\section*{Electrothermal stability of a threshold switch with load and capacitance}

\subsection*{Model and conventions}

The device has one temperature $T$ and a conductance $G(T)$ that depends on $T$ alone. Constant thermal resistance $R_{th}$ and heat capacity $C_{th}$ link it to an ambient at $T_0$; $\tau=R_{th}C_{th}$. A constant source $V_s$ feeds it through a series load $R_L$. A capacitance $C$ lies parallel to the device, whose voltage is $V$ and current $I=GV$:
\begin{equation}
\tau\frac{dT}{dt}=R_{th}G V^2-(T-T_0),\qquad
C\frac{dV}{dt}=\frac{V_s-V}{R_L}-GV .
\label{eq:model}
\end{equation}
A prime means $d/dT$. The loop gain is $b=R_{th}G'V^2$, and $b>1$ throughout. When $R_L$ is changed, $V_s=V(1+GR_L)$ is reset so that the operating point stays put.

Scale small deviations by their steady values: $w=\delta T/(R_{th}GV^2)$ and $u=\delta V/V$. Linearising (\ref{eq:model}) gives
\begin{equation}
\frac{d}{dt}\left(\begin{array}{c} w\\ u\end{array}\right)
=J\left(\begin{array}{c} w\\ u\end{array}\right),\qquad
J=\left(\begin{array}{cc}
(b-1)/\tau & 2/\tau\\
-bG/C & -(G+1/R_L)/C
\end{array}\right).
\label{eq:J}
\end{equation}
The current deviation is
\begin{equation}
\frac{\delta I}{I}=u+bw .
\label{eq:current}
\end{equation}
Both eigenvalues of a real $2\times2$ matrix have negative real parts if and only if $\mathrm{tr}\,J<0$ and $\det J>0$. Stability below means this linear stability.

\subsection*{Wrong attempt (contains an error; do not use)}

\textbf{Step 1.} The trace condition gives
\begin{equation}
C<\frac{\tau\,(G+1/R_L)}{b-1}.
\label{eq:Climit}
\end{equation}

\textbf{Step 2.} $\det J$ is linear in $1/R_L$ with slope $-(b-1)/(\tau C)<0$. At $1/R_L=0$ it equals $(b+1)G/(\tau C)>0$. It vanishes when one static displacement satisfies both device and load, $\delta V=r\,\delta I$ and $\delta V=-R_L\,\delta I$, where $r=dV/dI$ is the static differential resistance. Hence $\det J>0$ means $R_L>-r$.

\textbf{Step 3.} The device resistance at the operating point is $V/I=1/G$, and the branch has negative slope, so
\begin{equation}
r=-\frac{V}{I}=-\frac1G .
\label{eq:wrong}
\end{equation}

\textbf{Step 4.} The load must therefore obey $R_L>1/G$. The right side of (\ref{eq:Climit}) falls as $R_L$ grows, so every permitted load requires
\begin{equation}
C<\frac{2\tau G}{b-1}.
\label{eq:wrongC}
\end{equation}

\textbf{Numbers.} Take a model GeSe selector with $\tau=$ 0.3 ns and wiring capacitance 20 fF. Its conductance $G=$ 25 $\mu$A/V and loop gain $b=$ 2 are assumed; the results belong to this model. The attempt demands $R_L>$ 40 k$\Omega$ and $C<$ 15 fF. The wiring exceeds that ceiling. Wrong answer: no load stabilises this operating point.

\subsection*{Symptom}

\textbf{Turnover.} Let $b\to1$. The static form of the first row of (\ref{eq:J}), $(b-1)w+2u=0$, then gives $u=0$ for any $w$, while (\ref{eq:current}) gives $\delta I/I=w$. The current changes and the voltage does not, to first order. Thus $r=0$ at $b=1$, whereas (\ref{eq:wrong}) still gives $-1/G$.

\textbf{A forbidden load that works.} Multiply out the determinant without using $r$:
\begin{equation}
\det J=\frac{2bG-(b-1)(G+1/R_L)}{\tau C}.
\label{eq:det}
\end{equation}
For a trial load of 18 k$\Omega$ in the model selector, $\mathrm{tr}\,J=$ $-0.694$ ns$^{-1}$ and $\det J=$ $3.24$ ns$^{-2}$. Both signs are those of a stable point, yet the attempt rejects this load.

\subsection*{Faulty line}

The fault is (\ref{eq:wrong}). The ratio $V/I$ is the slope of the chord from the origin to the operating point in the plane of $V$ against $I$. The quantity $r$ in step 2 is the slope of the tangent. A negative tangent slope does not give the tangent the magnitude of the chord slope. Steps 1 and 2 stand.

\subsection*{Mended derivation}

Along the static characteristic the temperature follows the voltage:
\begin{equation}
w=-\frac{2u}{b-1}.
\end{equation}
Insert this in (\ref{eq:current}):
\begin{equation}
\frac{\delta I}{I}=u-\frac{2b\,u}{b-1}=-\frac{b+1}{b-1}\,u .
\end{equation}
With $\delta V=Vu$ and $V/I=1/G$,
\begin{equation}
r=\frac{\delta V}{\delta I}=-\frac1G\,\frac{b-1}{b+1}.
\label{eq:r}
\end{equation}
This vanishes at $b=1$, as the turnover test requires. For every finite $b>1$ its magnitude is smaller than $1/G$.

Step 2 now gives the load limit. Equation (\ref{eq:det}) confirms it, since its numerator equals $(b+1)G-(b-1)/R_L$. With the trace condition, the operating point is stable if and only if
\begin{equation}
R_L>\frac1G\,\frac{b-1}{b+1}
\qquad\mbox{and}\qquad
C<\frac{\tau\,(G+1/R_L)}{b-1}.
\label{eq:result}
\end{equation}

\textbf{Load window at fixed $C$.} If $C(b-1)/\tau>G$, the second condition is an upper limit on the load:
\begin{equation}
R_L<R_{max}=\frac{1}{C(b-1)/\tau-G}.
\label{eq:Rmax}
\end{equation}
Otherwise it holds for every $R_L>0$.

\textbf{Capacitance ceiling.} At $R_L=|r|$ the sum $G+1/R_L$ equals $2bG/(b-1)$. A stable load therefore exists if and only if
\begin{equation}
C<\frac{2b\,\tau G}{(b-1)^2}.
\label{eq:ceiling}
\end{equation}

\subsection*{Size of the error}

The slip raises the minimum load by the factor $(b+1)/(b-1)$. Comparing (\ref{eq:wrongC}) with (\ref{eq:ceiling}), it lowers the capacitance ceiling by the factor $b/(b-1)$. For the model selector:

\begin{center}
\begin{tabular}{lccc}
Quantity & Wrong & Mended & Error factor\\
\hline
Minimum load (k$\Omega$) & 40 & 13.3 & 3\\
Capacitance ceiling (fF) & 15 & 30 & 2
\end{tabular}
\end{center}

The wiring capacitance of 20 fF lies between the two ceilings, so the slip reverses the verdict. By (\ref{eq:result}) and (\ref{eq:Rmax}), the point is stable for loads between 13.3 and 24 k$\Omega$. This whole window lies below the wrong minimum load.

Which combinations of load and capacitance keep the operating point stable? The curve shows the upper limit on $C$ from (\ref{eq:result}) against $R_L$, with $\tau=$ 0.3 ns, $G=$ 25 $\mu$A/V and $b=$ 2 held fixed; stable points lie below it and to the right of the line at $|r|$. The line of the wiring capacitance, 20 fF, crosses this region from $|r|$ to $R_{max}$ and is already above the curve at the wrong minimum load $1/G$.

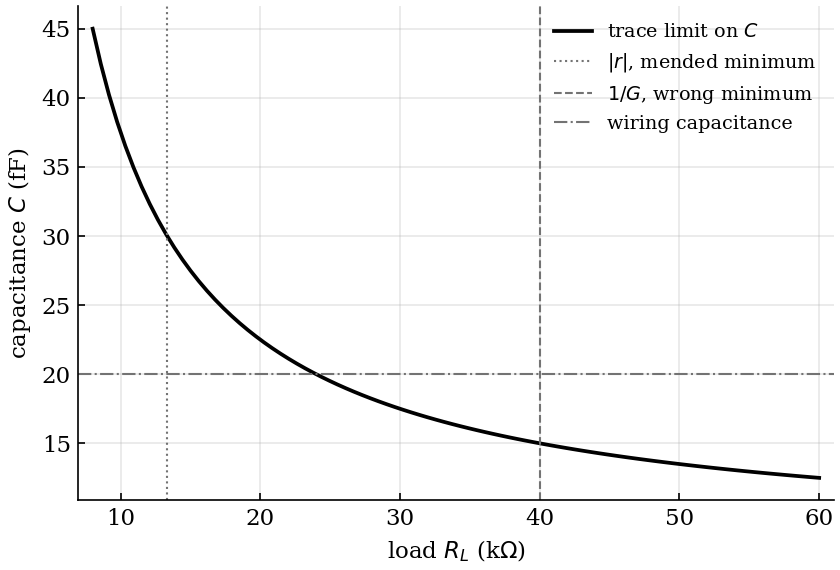

Three trial loads show both boundaries:

\begin{center}
\begin{tabular}{cccl}
$R_L$ (k$\Omega$) & $\mathrm{tr}\,J$ (ns$^{-1}$) & $\det J$ (ns$^{-2}$) & Operating point\\
\hline
10 & $-2.92$ & $-4.17$ & unstable: load too small\\
18 & $-0.694$ & $3.24$ & stable\\
50 & $1.08$ & $9.17$ & unstable: $C$ too large for this load
\end{tabular}
\end{center}

The last load satisfies the wrong requirement $R_L>1/G$. Raising the load to meet that requirement takes the selector out of its stable window.